\section{Upper temperature of congruent evaporation of a III--V compound}

A compound MX of a group-III metal M and a group-V element X evaporates \emph{congruently} when M and X atoms leave its surface at equal rates, so that the solid recedes without leaving a second phase behind. We derive the temperature $T_c$ at which this ceases to be possible, the rate at which liquid metal collects above $T_c$, and the supply of X$_2$ that prevents it from collecting.

\subsection{Premises and conventions}

Gibbs energies $g$, enthalpies, entropies and chemical potentials $\mu$ are molar quantities, and $R$ is the gas constant. The masses $m_{\mathrm M}$ and $m_{\mathrm{X_2}}$ are those of single particles, and fluxes count particles per unit area and time. A superscript $\circ$ marks a gas at the standard pressure $p^\circ$. The results hold under the following premises, at temperatures where MX is solid and the metal is liquid.

\begin{enumerate}
\item The vapour consists of M atoms and X$_2$ molecules, both ideal gases. The solid evaporates into vacuum, and no emitted particle returns.
\item The solid is a line compound: its bulk stores no excess of either element, and its Gibbs energy $g_{\mathrm{MX}}$ is a function of temperature alone.
\item The surface is in local equilibrium with the solid, at uniform temperature $T$ and uniform chemical potentials $\mu_{\mathrm M}$ and $\mu_{\mathrm X}$. These variables fix the rates of emission, whatever the incident flux. Every particle that strikes the surface condenses, so that the condensation and evaporation coefficients are unity.
\item The surface can hold an excess $n$ of M atoms over X atoms per unit area, of either sign. Throughout the range of $\mu_{\mathrm M}$ in which no liquid is present, $n$ is finite and $\mu_{\mathrm M}$ increases continuously with $n$.
\item The one other condensed phase that can form is pure liquid M, with Gibbs energy $g_{\mathrm{liq}}(T)$. It forms without a nucleation barrier and gathers into droplets. The droplets are taken to be large enough that curvature does not shift their chemical potential, and sparse enough to leave the emitting area unchanged.
\end{enumerate}

\subsection{Equilibrium pressures of the surface}

Let $p_{\mathrm M}$ and $p_{\mathrm{X_2}}$ be the partial pressures of the vapour that would be in equilibrium with the surface. They label the state of the surface even when that vapour is absent. For ideal gases,
\begin{equation}
\mu_{\mathrm M}=g^\circ_{\mathrm M}+RT\ln\frac{p_{\mathrm M}}{p^\circ},
\qquad
2\mu_{\mathrm X}=g^\circ_{\mathrm{X_2}}+RT\ln\frac{p_{\mathrm{X_2}}}{p^\circ}.
\label{eq:mu}
\end{equation}
Equilibrium with the solid requires $\mu_{\mathrm M}+\mu_{\mathrm X}=g_{\mathrm{MX}}$. Inserting Eq.~\eqref{eq:mu} and exponentiating gives the law of mass action for the reaction $\mathrm{MX(s)}\to\mathrm{M(g)}+\tfrac12\mathrm{X_2(g)}$,
\begin{equation}
p_{\mathrm M}\,p_{\mathrm{X_2}}^{1/2}=K(T)
=(p^\circ)^{3/2}\exp\left(-\frac{g^\circ_{\mathrm M}+\tfrac12 g^\circ_{\mathrm{X_2}}-g_{\mathrm{MX}}}{RT}\right).
\label{eq:K}
\end{equation}
In this convention $K$ has the dimension of pressure to the power $3/2$. Equation~\eqref{eq:K} fixes one combination of the two pressures and leaves one degree of freedom at each temperature.

The liquid metal bounds this freedom. Its vapour pressure follows from the first of Eqs.~\eqref{eq:mu} with $\mu_{\mathrm M}=g_{\mathrm{liq}}$:
\begin{equation}
p_{\mathrm{M,liq}}(T)=p^\circ\exp\left(-\frac{g^\circ_{\mathrm M}-g_{\mathrm{liq}}}{RT}\right).
\label{eq:pliq}
\end{equation}
We take as the free variable the activity of the metal referred to the liquid, $a=\exp[(\mu_{\mathrm M}-g_{\mathrm{liq}})/RT]$. In terms of $a$,
\begin{equation}
p_{\mathrm M}=a\,p_{\mathrm{M,liq}},
\qquad
p_{\mathrm{X_2}}=\frac{K^2}{a^2\,p_{\mathrm{M,liq}}^2}.
\label{eq:pa}
\end{equation}
Moving metal from the surface into the liquid changes the Gibbs energy by $g_{\mathrm{liq}}-\mu_{\mathrm M}=-RT\ln a$ per mole. This change is negative for $a>1$, and by premise~5 the transfer then takes place unhindered. The accessible states therefore satisfy
\begin{equation}
a\le 1,
\label{eq:bound}
\end{equation}
with $a=1$ whenever liquid is present.

\subsection{Evaporation fluxes}

An ideal gas of pressure $p$ and particle mass $m$ has the number density $p/k_BT$. Weighting the velocity component $v$ towards a wall with the Maxwell distribution gives the incident flux
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=\frac{p}{\sqrt{2\pi m k_BT}}.
\label{eq:HK}
\end{equation}
In equilibrium all of this flux condenses, and by detailed balance an equal flux of the same species is emitted. By premise~3 the emission is unchanged when the vapour is removed. The fluxes into vacuum are thus given by the Hertz--Knudsen expressions
\begin{equation}
J_{\mathrm M}=\frac{p_{\mathrm M}}{\sqrt{2\pi m_{\mathrm M}k_BT}},
\qquad
J_{\mathrm{X_2}}=\frac{p_{\mathrm{X_2}}}{\sqrt{2\pi m_{\mathrm{X_2}}k_BT}}.
\label{eq:fluxes}
\end{equation}

\subsection{The congruent state}

Each molecule removes two X atoms, so evaporation is congruent when $J_{\mathrm M}=2J_{\mathrm{X_2}}$. By Eq.~\eqref{eq:fluxes} this fixes the ratio of the pressures,
\begin{equation}
\frac{p_{\mathrm{X_2}}}{p_{\mathrm M}}=r,
\qquad
r\equiv\frac12\left(\frac{m_{\mathrm{X_2}}}{m_{\mathrm M}}\right)^{1/2}.
\label{eq:r}
\end{equation}
The factor $1/2$ comes from the stoichiometry and the square root from the different thermal speeds. Substituting $p_{\mathrm{X_2}}=r\,p_{\mathrm M}$ into Eq.~\eqref{eq:K} gives $K=r^{1/2}p_{\mathrm M}^{3/2}$, which removes the remaining degree of freedom. Congruent evaporation requires the metal pressure and the activity
\begin{equation}
p_{\mathrm{M},c}=\left(\frac{K^2}{r}\right)^{1/3},
\qquad
a_c(T)=\frac{p_{\mathrm{M},c}}{p_{\mathrm{M,liq}}}
=\left(\frac{K^2}{r\,p_{\mathrm{M,liq}}^3}\right)^{1/3}.
\label{eq:ac}
\end{equation}
The function $a_c(T)$ is defined at every temperature, whether or not it obeys the bound \eqref{eq:bound}.

To find whether the surface reaches this state, we follow the excess $n$, now counting any metal in droplets as part of it. The bulk supplies M and X in equal numbers, so $n$ rises by one for each X atom lost and falls by one for each M atom lost:
\begin{equation}
\frac{dn}{dt}=2J_{\mathrm{X_2}}-J_{\mathrm M}.
\label{eq:balance}
\end{equation}
Define the evaporation flux of the liquid metal,
\begin{equation}
J_{\mathrm{liq}}=\frac{p_{\mathrm{M,liq}}}{\sqrt{2\pi m_{\mathrm M}k_BT}}.
\label{eq:Jliq}
\end{equation}
Equations~\eqref{eq:pa} and \eqref{eq:fluxes}, together with the identity $2/\sqrt{m_{\mathrm{X_2}}}=1/(r\sqrt{m_{\mathrm M}})$, then give
\begin{equation}
J_{\mathrm M}=a\,J_{\mathrm{liq}},
\qquad
2J_{\mathrm{X_2}}=\frac{K^2}{r\,a^2p_{\mathrm{M,liq}}^3}\,J_{\mathrm{liq}}
=\frac{a_c^3}{a^2}\,J_{\mathrm{liq}},
\label{eq:Ja}
\end{equation}
and the balance becomes
\begin{equation}
\frac{dn}{dt}=J_{\mathrm{liq}}\left(\frac{a_c^3}{a^2}-a\right).
\label{eq:dyn}
\end{equation}
The bracket has the derivative $-2a_c^3/a^3-1$ with respect to $a$. It therefore decreases monotonically and passes through zero once, at $a=a_c$. Two cases follow.

If $a_c<1$, a surface with $a<a_c$ loses X faster than M, so that $n$ grows and, by premise~4, $a$ rises. A surface with $a>a_c$ loses M faster than X; any droplets on it shrink and vanish, after which $a$ falls. From either side the surface approaches $a=a_c$. Congruent evaporation is then a stable steady state without liquid.

If $a_c>1$, the bracket is at least $a_c^3-1>0$ for every accessible activity. The excess grows at a rate bounded away from zero and reaches, in a finite time, the value at which $a=1$. From then on the activity stays at unity and all further excess goes into droplets, at the rate
\begin{equation}
\frac{dn}{dt}=J_{\mathrm{liq}}\,(a_c^3-1).
\label{eq:rate}
\end{equation}
By Eq.~\eqref{eq:Ja} the vapour now carries away $a_c^3$ atoms of X for each atom of M, and evaporation is incongruent.

\subsection{The limiting temperature}

The two cases meet where $a_c(T_c)=1$, that is, where $K=r^{1/2}p_{\mathrm{M,liq}}^{3/2}$. With $r$ from Eq.~\eqref{eq:r}, the limit of congruent evaporation is given by
\begin{equation}
\boxed{\,K(T_c)=2^{-1/2}\left(\frac{m_{\mathrm{X_2}}}{m_{\mathrm M}}\right)^{1/4}
\bigl[p_{\mathrm{M,liq}}(T_c)\bigr]^{3/2}\,}
\label{eq:main}
\end{equation}
At any temperature the ratio of the left side to the right side equals $a_c^{3/2}$. If $K$ grows faster than the right side, in the sense of a larger logarithmic derivative, $a_c$ rises through unity at $T_c$ and droplets form above that temperature.

This condition can be expressed through enthalpies. Split the evaporation reaction into two steps, with standard enthalpies $Q$ and $L$ and standard entropies $S_d$ and $S_v$:
\begin{align}
\mathrm{MX(s)}&\to\mathrm{M(l)}+\tfrac12\mathrm{X_2(g)}, & \Delta G^\circ&=Q-TS_d,
\label{eq:dec}\\
\mathrm{M(l)}&\to\mathrm{M(g)}, & \Delta G^\circ&=L-TS_v.
\label{eq:vap}
\end{align}
By Hess's law the full reaction has the enthalpy $Q+L$, and the van 't Hoff equation gives
\begin{equation}
\frac{d\ln K}{dT}=\frac{Q+L}{RT^2},
\qquad
\frac{d\ln p_{\mathrm{M,liq}}}{dT}=\frac{L}{RT^2}.
\label{eq:vH}
\end{equation}
Since $r$ is constant, Eq.~\eqref{eq:ac} yields
\begin{equation}
\frac{d\ln a_c}{dT}=\frac23\,\frac{Q+L}{RT^2}-\frac{L}{RT^2}=\frac{2Q-L}{3RT^2}.
\label{eq:slope}
\end{equation}
A solution of Eq.~\eqref{eq:main} is thus an \emph{upper} limit of congruent evaporation when
\begin{equation}
2Q>L,
\label{eq:cond}
\end{equation}
and it is unique in any temperature interval throughout which this inequality holds. For $2Q<L$ the direction is reversed, and the liquid forms below the solution.

For a closed form we add the premise that $Q$, $L$, $S_d$ and $S_v$ are independent of temperature. Then
\begin{equation}
\frac{K}{(p^\circ)^{3/2}}=\exp\left(\frac{S_d+S_v}{R}-\frac{Q+L}{RT}\right),
\qquad
\frac{p_{\mathrm{M,liq}}}{p^\circ}=\exp\left(\frac{S_v}{R}-\frac{L}{RT}\right).
\label{eq:arrh}
\end{equation}
In Eq.~\eqref{eq:ac} the powers of $p^\circ$ cancel, leaving
\begin{equation}
3R\ln a_c=D-\frac{2Q-L}{T},
\qquad
D\equiv 2S_d-S_v-R\ln r.
\label{eq:lnac}
\end{equation}
If Eq.~\eqref{eq:cond} holds and $D>0$, the right side vanishes at a positive temperature, and
\begin{equation}
T_c=\frac{2Q-L}{D},
\qquad
a_c^3=\exp\left[\frac{2Q-L}{R}\left(\frac1{T_c}-\frac1T\right)\right].
\label{eq:Tc}
\end{equation}

The premise of a pure liquid can be relaxed. Suppose that the metal-rich liquid coexisting with MX dissolves some X and has the metal activity $a_\ell<1$. Equations~\eqref{eq:K} and \eqref{eq:dyn} are unaffected, but the bound \eqref{eq:bound} becomes $a\le a_\ell$. The limit is then $a_c=a_\ell$, which is Eq.~\eqref{eq:main} with $p_{\mathrm{M,liq}}$ replaced by the metal pressure $a_\ell\,p_{\mathrm{M,liq}}$ of the saturated liquid. For constant $a_\ell$, Eq.~\eqref{eq:lnac} gives
\begin{equation}
T_c'=\frac{2Q-L}{D-3R\ln a_\ell}<T_c .
\label{eq:Tcl}
\end{equation}

\subsection{Suppression of droplets by an incident flux}

We return to the pure liquid and modify premise~1 by directing a flux $F$ of X$_2$ molecules onto the surface. By premise~3 these molecules condense and leave the emission at given $a$ unchanged, so Eq.~\eqref{eq:dyn} acquires the term $-2F$. A steady state obeys
\begin{equation}
\frac{a_c^3}{a^2}-a=\frac{2F}{J_{\mathrm{liq}}}.
\label{eq:beam}
\end{equation}
The left side falls monotonically from $+\infty$ to $-\infty$ as $a$ runs over the positive numbers, so there is one root. It satisfies $a\le1$ when the right side is at least $a_c^3-1$. Above $T_c$ the smallest flux that prevents metal from accumulating is therefore
\begin{equation}
F^*=\tfrac12 J_{\mathrm{liq}}\,(a_c^3-1).
\label{eq:Fstar}
\end{equation}
For $F\ge F^*$ the net losses of X and M are equal in the steady state, and the solid recedes by $aJ_{\mathrm{liq}}$ formula units per unit area and time.

\subsection{Illustration: a model of indium arsenide during oxide desorption}

Consider an arsenide wafer heated in vacuum to remove its surface oxide. We assume that the oxide leaves at $T_{\mathrm{ox}}=800$~K and apply the results to the surface it has uncovered. The masses are those of indium, $114.82$~amu, and of arsenic, $74.92$~amu per atom. With $p^\circ=100$~kPa, the thermochemical parameters are assumed round values:
\begin{align*}
Q&=160\ \mathrm{kJ\,mol^{-1}}, & S_d&=110\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
L&=240\ \mathrm{kJ\,mol^{-1}}, & S_v&=100\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{align*}
One monolayer is assumed to contain $5 \times 10^{14}$ metal atoms per cm$^2$. The numbers that follow belong to this model and are not data for real indium arsenide.

The masses give $r=0.571$. Hence $D=124.7\ \mathrm{J\,mol^{-1}\,K^{-1}}$, while $2Q-L=80\ \mathrm{kJ\,mol^{-1}}$. Both are positive, so an upper limit exists, and Eq.~\eqref{eq:Tc} places it at
\begin{equation}
T_c=642\ \mathrm{K}.
\end{equation}
At this temperature $p_{\mathrm{M,liq}}=4.89 \times 10^{-10}$~Pa, and both sides of Eq.~\eqref{eq:main}, divided by $(p^\circ)^{3/2}$, equal $2.59 \times 10^{-22}$. Because $T_c$ is linear in $Q$, raising $Q$ by $1\ \mathrm{kJ\,mol^{-1}}$ would raise $T_c$ by $16$~K. An assumed liquid activity $a_\ell=0.99$ would lower it by $1.3$~K, according to Eq.~\eqref{eq:Tcl}.

The table gives the fluxes in vacuum from Eq.~\eqref{eq:Ja} for the pure liquid, with $a=a_c$ up to $T_c$ and $a=1$ above it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $a_c$ & $a$ & $J_{\mathrm M}$ ($\mathrm{cm^{-2}\,s^{-1}}$) & $2J_{\mathrm{X_2}}$ ($\mathrm{cm^{-2}\,s^{-1}}$)\\
\hline
$600$ & $0.706$ & $0.706$ & $1.52 \times 10^{7}$ & $1.52 \times 10^{7}$\\
$642$ & $1$ & $1$ & $4.75 \times 10^{8}$ & $4.75 \times 10^{8}$\\
$800$ & $2.69$ & $1$ & $3.11 \times 10^{12}$ & $6.03 \times 10^{13}$\\
\hline
\end{tabular}
\end{center}

The oxide desorption temperature lies $158$~K above $T_c$. There the bare surface loses $19.4$ arsenic atoms for each indium atom. By Eq.~\eqref{eq:rate}, liquid metal collects at $5.72 \times 10^{13}$ atoms per cm$^2$ per second, so that a hold of $60$~s after the liquid first appears puts the equivalent of $6.9$ monolayers into droplets.

How do the losses of arsenic and indium draw apart as the bare surface is heated in vacuum? The plot shows $J_{\mathrm M}$ and $2J_{\mathrm{X_2}}$ from Eq.~\eqref{eq:Ja} against temperature, for the pure liquid and the assumed values of $Q$, $L$, $S_d$ and $S_v$. The curves coincide up to $T_c=642$~K and separate above it, where their difference is the rate at which liquid metal collects and their ratio $a_c^3$ grows to 19.4 at $T_{\mathrm{ox}}=800$~K.

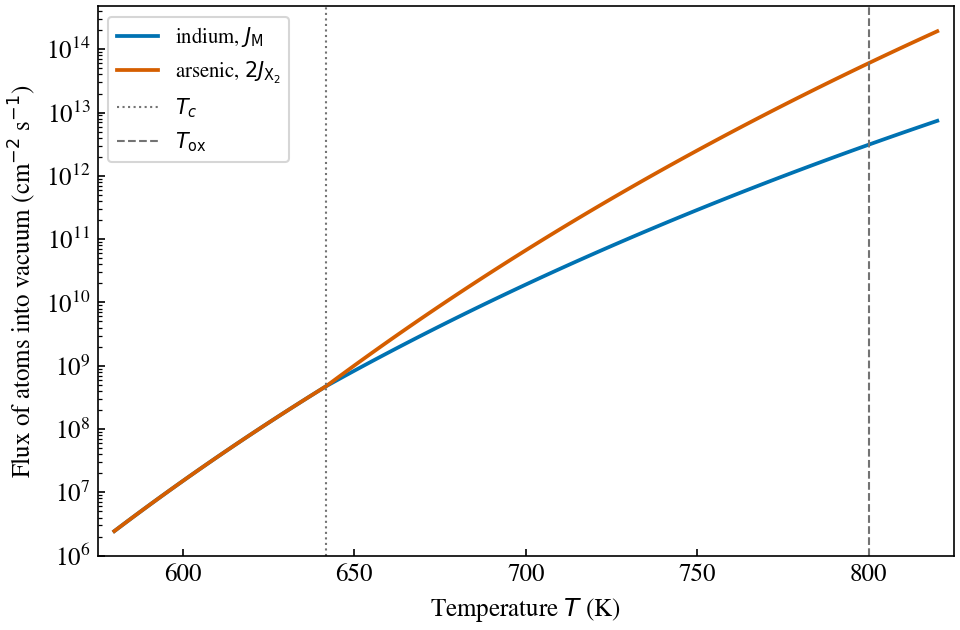

Equation~\eqref{eq:Fstar} gives the As$_2$ flux needed to prevent this as $F^*=2.86 \times 10^{13}\ \mathrm{cm^{-2}\,s^{-1}}$. Under the larger flux $F=1 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$, the root of Eq.~\eqref{eq:beam} is $a=0.547$. The model surface then stays free of droplets at $T_{\mathrm{ox}}$ and recedes by $0.20$ monolayer during the same hold.